\section*{Melted fraction after adiabatic superheating}

A solid heated above its melting temperature faster than it can melt or lose heat must draw the latent heat from its own superheat. The first calculation of the melted fraction below is \textbf{wrong}. Its symptom, its faulty line and the repair follow it.

\subsection*{Premises and model}

\begin{enumerate}
\item A film of thickness $d$, initially at $T_0$, absorbs a fluence $F$ (absorbed energy per area) uniformly through its depth.
\item The pulse and the transfer of its energy to the lattice end before melting begins. Melting ends before any heat leaves the film.
\item The pressure is constant, so the enthalpy is conserved after the pulse. Interfaces and strain carry no energy.
\item Solid and liquid have the same density $\rho$, the same constant heat capacity per mass $c$ and, at each instant, a common temperature. Liquid fractions by mass and by volume then coincide.
\item Melting at the temperature $T_m$ takes the latent heat $L_m$ per mass, or $L_V=\rho L_m$ per volume.
\end{enumerate}

The example is a model of a germanium film under a pulse of $1$~ps, with $d=50$~nm, $T_0=300$~K and $F=11$~mJ/cm$^2$. The heat capacity is assumed to have the Dulong--Petit value for the atomic mass $m=72.63$~amu,
\begin{equation}
c=\frac{3k_B}{m}=343\ \mathrm{J\,kg^{-1}\,K^{-1}},
\end{equation}
where $k_B$ is Boltzmann's constant. Further assumed parameters are $\rho=5.3$~g/cm$^3$, $T_m=1200$~K and $L_V=2500$~J/cm$^3$. All numerical results belong to this model.

The heat capacity per area is $\rho c d$, so the pulse leaves the solid at
\begin{equation}\label{eq:heat}
T=T_0+\frac{F}{\rho c d}=1509\ \mathrm{K}.
\end{equation}
The superheat is $T-T_m=309$~K. The fluence that just brings the solid to $T_m$ is
\begin{equation}\label{eq:onset}
F_m=\rho c d\,(T_m-T_0)=8.19\ \mathrm{mJ/cm^2}.
\end{equation}

\subsection*{The wrong attempt}

The subscript $w$ marks wrong results. The film cools from $T$ to $T_m$, and the heat released melts a fraction $f_w$. Set heat capacity times superheat equal to fraction times latent heat, with the data as listed:
\begin{equation}\label{eq:bad}
c\,(T-T_m)=f_w L_V \qquad\text{(wrong)}.
\end{equation}
Convert each datum to SI units and insert the bare numbers:
\begin{equation}\label{eq:badf}
f_w=\frac{343\times 309}{2.50 \times 10^{9}}=4.24 \times 10^{-5}
\qquad\text{(wrong)}.
\end{equation}
Setting $f_w=1$ gives the temperature needed for complete melting:
\begin{equation}\label{eq:badT}
T_w^*=T_m+\frac{L_V}{c}=7.28 \times 10^{6}\ \mathrm{K}
\qquad\text{(wrong)}.
\end{equation}
The false conclusion is that the melt amounts to a layer of thickness $f_w d=0.00212$~nm, and that melting the whole film takes $6.63 \times 10^{4}$~mJ/cm$^2$.

\subsection*{The symptom}

\textbf{The answer changes with the units.} Repeat the arithmetic in grams and centimetres, with $c=0.343$~J/(g\,K) and $L_V$ in J/cm$^3$:
\begin{equation}\label{eq:badcgs}
f_w=\frac{0.343\times 309}{2500}=0.0424
\qquad\text{(wrong)}.
\end{equation}
The same film under the same pulse now melts $1000$ times as much. A fraction is a pure number and cannot depend on the unit of mass or length. Carrying the units through shows what was dropped:
\begin{equation}
\left[\frac{c\,(T-T_m)}{L_V}\right]
=\frac{\mathrm{J\,kg^{-1}}}{\mathrm{J\,m^{-3}}}
=\mathrm{m^3\,kg^{-1}}.
\end{equation}
Likewise $L_V/c$ in \eqref{eq:badT} has the unit K\,kg/m$^3$ and cannot be added to a temperature.

\textbf{Energy disappears.} Beyond what is needed to reach $T_m$, the film has absorbed $F-F_m=2.81$~mJ/cm$^2$. If it ends at $T_m$, all of this must be stored as latent heat. The melt claimed in \eqref{eq:badf} stores $f_w d L_V=5.30 \times 10^{-4}$~mJ/cm$^2$, and that in \eqref{eq:badcgs} stores $0.530$~mJ/cm$^2$. By premise 2 the remainder has nowhere to go.

Weaker checks miss the fault. Both wrong fractions lie between 0 and 1, vanish at $T=T_m$ and grow linearly with the superheat.

\subsection*{The faulty line}

The fault is in \eqref{eq:bad}: its left side is an energy per mass, its right side an energy per volume. Write the balance for a whole sample of volume $V$ and liquid fraction $f$. Cooling the mass $\rho V$ releases $\rho V c\,(T-T_m)$, and melting the volume $fV$ takes $fVL_V$. Division by $V$ or by $\rho V$ gives the two consistent forms
\begin{equation}\label{eq:good}
\rho c\,(T-T_m)=fL_V,
\qquad
c\,(T-T_m)=fL_m .
\end{equation}
Equation \eqref{eq:bad} joins the left side of the second form to the right side of the first. The quantity it yields is $f/\rho$, the volume of liquid per mass of film.

\subsection*{The mended derivation}

Work per mass throughout, and derive the final temperature as well as the fraction. Measure the enthalpy $h$ and the entropy $s$ from the solid at $T_m$. At temperature $\theta$ the solid has $h=c(\theta-T_m)$ and $s=c\ln(\theta/T_m)$. The liquid has in addition the enthalpy $L_m$ and the entropy $L_m/T_m$. A mixture with liquid fraction $\phi$ therefore has
\begin{equation}\label{eq:hs}
h=c\,(\theta-T_m)+\phi L_m,
\qquad
s=c\ln\frac{\theta}{T_m}+\phi\,\frac{L_m}{T_m}.
\end{equation}
The relaxation starts from $\phi=0$ and $\theta=T$, and conserves $h=c(T-T_m)$. Hence
\begin{equation}\label{eq:theta}
\theta(\phi)=T-\phi\,\frac{L_m}{c}:
\end{equation}
the film cools as it melts. Insert \eqref{eq:theta} into the entropy and differentiate:
\begin{equation}\label{eq:ds}
\frac{\mathrm{d}s}{\mathrm{d}\phi}=L_m\left(\frac{1}{T_m}-\frac{1}{\theta}\right),
\qquad
\frac{\mathrm{d}^2s}{\mathrm{d}\phi^2}=-\frac{L_m^2}{c\,\theta^2}<0 .
\end{equation}
By the second law, equilibrium at fixed enthalpy and pressure is the state of greatest entropy. The entropy rises with $\phi$ as long as $\theta>T_m$, and it is concave. Its maximum for $T>T_m$ thus lies at $\theta=T_m$, unless the solid is used up first and the maximum lies at $\phi=1$. Under premises 1 to 5 the final liquid fraction is
\begin{equation}\label{eq:result}
f=\begin{cases}
0, & T\le T_m,\\[2pt]
\dfrac{c\,(T-T_m)}{L_m}, & T_m<T<T^*,\\[6pt]
1, & T\ge T^*,
\end{cases}
\qquad
T^*=T_m+\frac{L_m}{c}.
\end{equation}
In the middle range the film ends at $T_m$, in agreement with \eqref{eq:good}. It melts completely if and only if $T$ reaches $T^*$, and the liquid then ends at $T-L_m/c$.

With \eqref{eq:heat} and \eqref{eq:onset}, the middle range and its upper end $F^*$ read, in terms of fluence,
\begin{equation}\label{eq:fluence}
f=\frac{F-F_m}{L_V d},
\qquad
F^*=F_m+L_V d .
\end{equation}
Here $L_V d$ is an energy per area, like $F$. The fraction is a pure number, and the stored latent heat $f d L_V$ equals $F-F_m$: both symptoms are gone.

For the model film $L_m=L_V/\rho=472$~kJ/kg and $L_m/c=1373$~K. The superheat of $309$~K is smaller than this, so the film relaxes to $T_m$ with $f=0.225$.

\subsection*{Size of the error}

Let $\rho_u$ be the unit of density in the system used, 1~kg/m$^3$ or 1~g/cm$^3$. Dropping the units in \eqref{eq:bad} amounts to replacing $L_m=L_V/\rho$ by $L_V/\rho_u$. The latent heat is thereby multiplied by $r=\rho/\rho_u$, the numerical value of the density. For $T_m<T\le T^*$,
\begin{equation}\label{eq:error}
f_w=\frac{f}{r},
\qquad
T_w^*-T_m=r\,(T^*-T_m),
\qquad
F_w^*-F_m=r\,(F^*-F_m).
\end{equation}

\begin{center}
\begin{tabular}{lccc}
\hline
 & Mended & Wrong (kg, m) & Wrong (g, cm)\\
\hline
Factor $r$ on the latent heat & $1$ & $5300$ & $5.3$\\
Liquid fraction & $0.225$ & $4.24 \times 10^{-5}$ & $0.0424$\\
Equivalent melt thickness (nm) & $11.2$ & $0.00212$ & $2.12$\\
Temperature for full melting (K) & $2573$ & $7.28 \times 10^{6}$ & $8479$\\
Fluence for full melting (mJ/cm$^2$) & $20.7$ & $6.63 \times 10^{4}$ & $74.4$\\
\hline
\end{tabular}
\end{center}

The attempt loses the share $1-1/r$ of the excess energy $F-F_m$: $99.98$\,\% in SI units and $81.1$\,\% in grams and centimetres. It overstates the fluence for full melting by the factors $3200$ and $3.60$, respectively. These are smaller than $r$ because the onset fluence $F_m$ contains no latent heat and is unaffected. At the fluence $F^*$, which just melts the whole model film, the attempt predicts the liquid fraction $1/r$, that is $1.89 \times 10^{-4}$ or $0.189$, in place of 1.

The fluence $F$ is varied in the figure, which shows the mended and the two wrong liquid fractions, limited to the range from 0 to 1, for the model film with $d=50$~nm and $T_0=300$~K. All three leave zero at $F_m=8.19$~mJ/cm$^2$, but the wrong slopes are too small by the factor $r$. The mended fraction reaches 1 at $F^*=20.7$~mJ/cm$^2$ and the attempt in grams and centimetres only at $74.4$~mJ/cm$^2$, while the attempt in SI units cannot be told from zero on this scale.

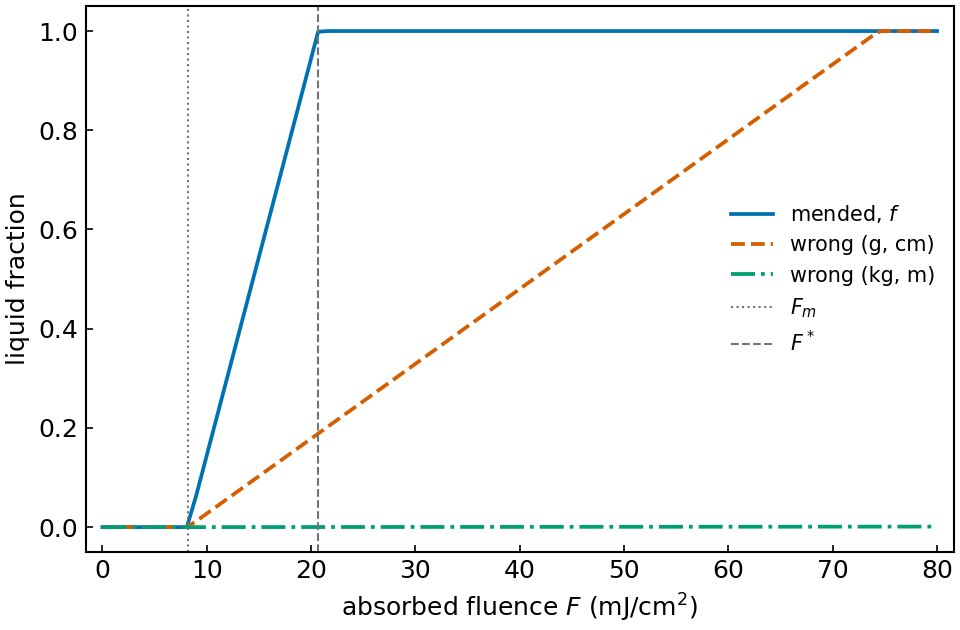

